# Tafel slope of anodic p-type silicon with a divided potential drop

## Result

Let a p-type silicon electrode carry an anodic current density $j$ that is proportional to the surface hole density and to $\exp(\alpha qV_H/kT)$, where $V_H$ is the potential drop across the Helmholtz layer. Let $C_{sc}$ and $C_H$ be the differential capacitances per area of the space-charge layer and of the Helmholtz layer. Then, at constant temperature,

$$\boxed{\frac{d\ln j}{dV}=\frac{q}{kT}\,\frac{C_H+\alpha C_{sc}}{C_H+C_{sc}}}$$

The Tafel slope, stated as electrode potential per decade of current, is

$$b=\frac{dV}{d\log_{10}j}=\frac{kT\ln 10}{q}\,\frac{C_H+C_{sc}}{C_H+\alpha C_{sc}} .$$

The logarithmic derivative tends to $q/kT$ for $C_{sc}/C_H\to0$ and to $\alpha q/kT$ for $C_{sc}/C_H\to\infty$. For uniform doping $N$ and surface band bending $\psi$ the space-charge capacitance is

$$C_{sc}=\frac{\varepsilon}{L}\,g(u),\qquad g(u)=\frac{|1-e^{-u}|}{\sqrt{2(u+e^{-u}-1)}},\qquad u=\frac{q\psi}{kT},\qquad L=\sqrt{\frac{\varepsilon kT}{q^2N}},$$

with $g(0)=1$ by continuity.

## Conventions

The elementary charge $q$ is positive and anodic current is counted positive. The inner electric potentials are $\phi_b$ in the silicon bulk, $\phi_s$ at the silicon surface and $\phi_{el}$ in the electrolyte. Define

$$V_{sc}=\phi_b-\phi_s,\qquad V_H=\phi_s-\phi_{el},\qquad \psi=\phi_s-\phi_b=-V_{sc}.$$

Depletion of holes corresponds to $\psi>0$, flat bands to $\psi=0$ and accumulation to $\psi<0$. The electrode potential $V$ is measured against a fixed reference electrode and is corrected for ohmic drops, so that

$$V=V_{sc}+V_H+\text{constant}.$$

The permittivity of silicon is $\varepsilon=\varepsilon_r\varepsilon_0$.

## Premises

1. **Kinetics.** The anodic current obeys $j=K\,p_s\exp(\alpha qV_H/kT)$. Here $p_s$ is the hole density at the surface, and $K$ and $\alpha$ are constant, with $0\le\alpha\le1$. The reverse current is omitted.
2. **Hole distribution.** The hole quasi-Fermi level is constant through the space-charge layer and holes follow Boltzmann statistics.
3. **Doping.** The acceptors are uniform and fully ionised, and the bulk hole density equals $N$. The charge of electrons is omitted.
4. **Interface charge.** Charge in surface states and fixed charge at the interface do not change with $V$. The potential drop on the solution side is described by the single differential capacitance $C_H$.
5. **Geometry.** The electrode is planar and thick enough for the field to vanish in its bulk.

## Proof

### Step 1: division of a potential change

Let $\sigma$ be the space charge per area in the silicon. By premise 4 and overall neutrality, a change $d\sigma$ is balanced by $-d\sigma$ on the solution side of the Helmholtz layer. The same $d\sigma$ therefore enters both definitions of capacitance:

$$d\sigma=C_{sc}\,dV_{sc}=C_H\,dV_H .$$

The potential balance gives $dV=dV_{sc}+dV_H$. Substituting $dV_H=(C_{sc}/C_H)\,dV_{sc}$ yields

$$dV=\left(1+\frac{C_{sc}}{C_H}\right)dV_{sc},$$

and hence

$$\frac{dV_{sc}}{dV}=\frac{C_H}{C_H+C_{sc}},\qquad
\frac{dV_H}{dV}=\frac{C_{sc}}{C_H+C_{sc}} .$$

The layer with the smaller capacitance takes the larger part of the change.

### Step 2: response of the current

A hole has the electrostatic energy $q\phi$. With a constant quasi-Fermi level, Boltzmann statistics give

$$p_s=N\exp\!\left[-\frac{q(\phi_s-\phi_b)}{kT}\right]=N\exp\!\left(\frac{qV_{sc}}{kT}\right).$$

Insert this in the kinetic law and differentiate its logarithm at constant $T$, $N$, $K$ and $\alpha$:

$$d\ln j=\frac{q}{kT}\left(dV_{sc}+\alpha\,dV_H\right).$$

Division by $dV$ and use of the two fractions from Step 1 give

$$\frac{d\ln j}{dV}=\frac{q}{kT}\left[\frac{C_H}{C_H+C_{sc}}+\alpha\,\frac{C_{sc}}{C_H+C_{sc}}\right],$$

which is the boxed result. The part of $dV$ that falls in the silicon changes the hole supply with full weight. The part that falls in the Helmholtz layer changes the rate constant with weight $\alpha$.

### Step 3: charge in the silicon

Let $x$ run from the surface, $x=0$, into the bulk. Write $y(x)=q[\phi(x)-\phi_b]/kT$, so that $y(0)=u$ and $y\to0$ in the bulk. The charge density is

$$\rho=q(p-N)=qN(e^{-y}-1).$$

Poisson's equation $\phi''=-\rho/\varepsilon$ becomes

$$y''=\frac{1-e^{-y}}{L^2}.$$

Multiply by $y'$ and integrate from the bulk, where $y=0$ and $y'=0$:

$$\frac{(y')^2}{2}=\frac{1}{L^2}\int_0^y(1-e^{-t})\,dt=\frac{G(y)}{L^2},\qquad G(y)=y+e^{-y}-1 .$$

Since $G(0)=G'(0)=0$ and $G''=e^{-y}>0$, $G$ is positive for $y\ne0$. Thus $y'$ cannot change sign while $y\neq0$, and the approach to $y=0$ requires

$$y'=-\operatorname{sgn}(y)\,\frac{\sqrt{2G(y)}}{L}.$$

Integrating the charge density over the silicon gives

$$\sigma=\int_0^\infty\rho\,dx=-\varepsilon\int_0^\infty\phi''\,dx=\varepsilon\phi'(0)
=-\operatorname{sgn}(u)\,\frac{\varepsilon kT}{qL}\sqrt{2G(u)} .$$

This charge is negative in depletion, where uncovered acceptors remain, and positive in accumulation.

### Step 4: space-charge capacitance

Since $V_{sc}=-(kT/q)u$,

$$C_{sc}=\frac{d\sigma}{dV_{sc}}=-\frac{q}{kT}\frac{d\sigma}{du}
=\frac{\varepsilon}{L}\,\operatorname{sgn}(u)\frac{G'(u)}{\sqrt{2G(u)}} .$$

With $G'(u)=1-e^{-u}$, whose sign is that of $u$, this is the stated formula. Near flat bands $G(u)=u^2/2+O(u^3)$ and $G'(u)=u+O(u^2)$, so $g\to1$ and $C_{sc}\to\varepsilon/L$.

In deep depletion the term $e^{-u}$ tends to zero. Dropping it gives the Mott–Schottky form

$$C_{sc}\simeq\sqrt{\frac{q\varepsilon N}{2(\psi-kT/q)}}\qquad(u\gg1).$$

This completes the proof. ∎

## Consequences

**Doping and the two limits.** Let $r=C_{sc}/C_H$ and let $m=(kT/q)\,d\ln j/dV$. Then

$$m=\frac{1+\alpha r}{1+r},\qquad r=\frac{q}{C_H}\sqrt{\frac{\varepsilon N}{kT}}\;g(u).$$

At fixed $u$ and $C_H$, $r$ is proportional to $\sqrt N$. Low doping therefore leads to $m\to1$. The derivative

$$\frac{dm}{dr}=\frac{\alpha-1}{(1+r)^2}$$

is negative for $\alpha<1$, so $m$ falls steadily with $r$ and tends to $\alpha$ as $r\to\infty$. At $r=1$ it has the midpoint value $(1+\alpha)/2$.

**Accumulation.** For $u=-w$ with $w\to\infty$, the leading terms give $g\simeq e^{w/2}/\sqrt2$. Within the Boltzmann model, strong accumulation thus also leads to $m\to\alpha$, at fixed doping.

**Capacitance ratio from a slope.** Solving $m(1+r)=1+\alpha r$ for $r$ gives

$$r=\frac{1-m}{m-\alpha},\qquad \alpha<m\le1 .$$

A measured $m$ fixes $r$ if $\alpha$ is known independently. For $\alpha=1$ the result is $m=1$ at every $r$, and the slope then carries no information on the division of the potential.

**Finite potential change.** Let $C_H$ be constant and let the band bending go from $u_1$ to $u_2$. Integration of the relations in Steps 1 and 2 gives

$$V_2-V_1=\frac{kT}{q}(u_1-u_2)+\frac{\sigma_2-\sigma_1}{C_H},$$

$$\ln\frac{j_2}{j_1}=u_1-u_2+\frac{\alpha q}{kT}\,\frac{\sigma_2-\sigma_1}{C_H}.$$

The quotient of these two changes gives the mean slope over the interval, while the boxed formula gives the local slope.

## Numerical illustration: p-type silicon in HF

Take p-type silicon with $N=$ 10¹⁸ cm$^{-3}$ in hydrofluoric acid at 300 K. The static dielectric constant of silicon is 11.7 (compiled value at 300 K, Ioffe Institute). The model uses an assumed constant Helmholtz capacitance of 10 µF/cm² and an assumed transfer coefficient $\alpha=$ 0.5. The assumed band bendings are 0.3 V and 0.1 V, and flat bands are added as a third case. The resulting slopes belong to this model.

The thermal voltage is $kT/q=$ 25.9 mV. The screening length is $L=$ 4.09 nm, and the flat-band capacitance is $\varepsilon/L=$ 2.53 µF/cm².

| $\psi$ (V) | $C_{sc}$ (µF/cm²) | $dV_H/dV$ | $m$ | $b$ (mV per decade) |
|---:|---:|---:|---:|---:|
| 0.3 | 0.550 | 0.0521 | 0.974 | 61.1 |
| 0.1 | 1.03 | 0.0936 | 0.953 | 62.4 |
| 0 | 2.53 | 0.202 | 0.899 | 66.2 |

For comparison, the limits of the Tafel slope in this model are 59.5 mV per decade for $r\to0$ and 119 mV per decade for $r\to\infty$. All three tabulated slopes lie between them. As the band bending decreases through the three cases, $C_{sc}$ rises, a larger share of each potential step falls in the Helmholtz layer, and $b$ increases.

The plot below shows the local Tafel slope against the doping $N$ for the same three band bendings, with $T=$ 300 K, $C_H=$ 10 µF/cm² and $\alpha=$ 0.5 held fixed. At low doping all three curves approach the limit for $r\to0$. With increasing doping they rise and separate, and the slope is largest at flat bands.

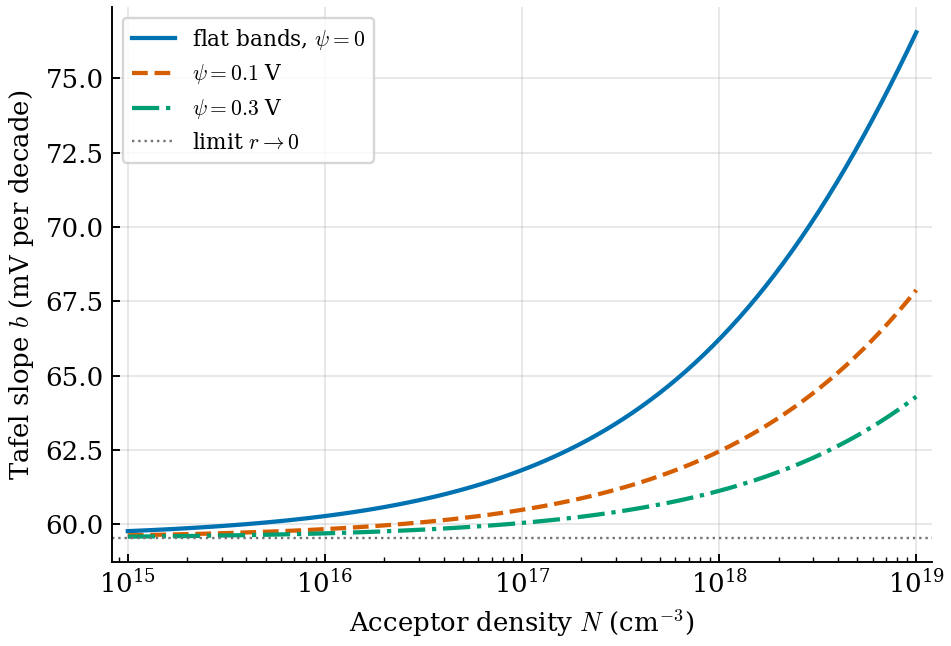

Now let the anodic bias reduce the band bending from 0.3 V to 0.1 V. The finite-change formulas give a Helmholtz contribution of 14.4 mV and a total potential change of 214 mV. The current increases by 3.48 decades. The mean Tafel slope is therefore **61.6 mV per decade**, which lies between the local slopes at the two ends of the interval.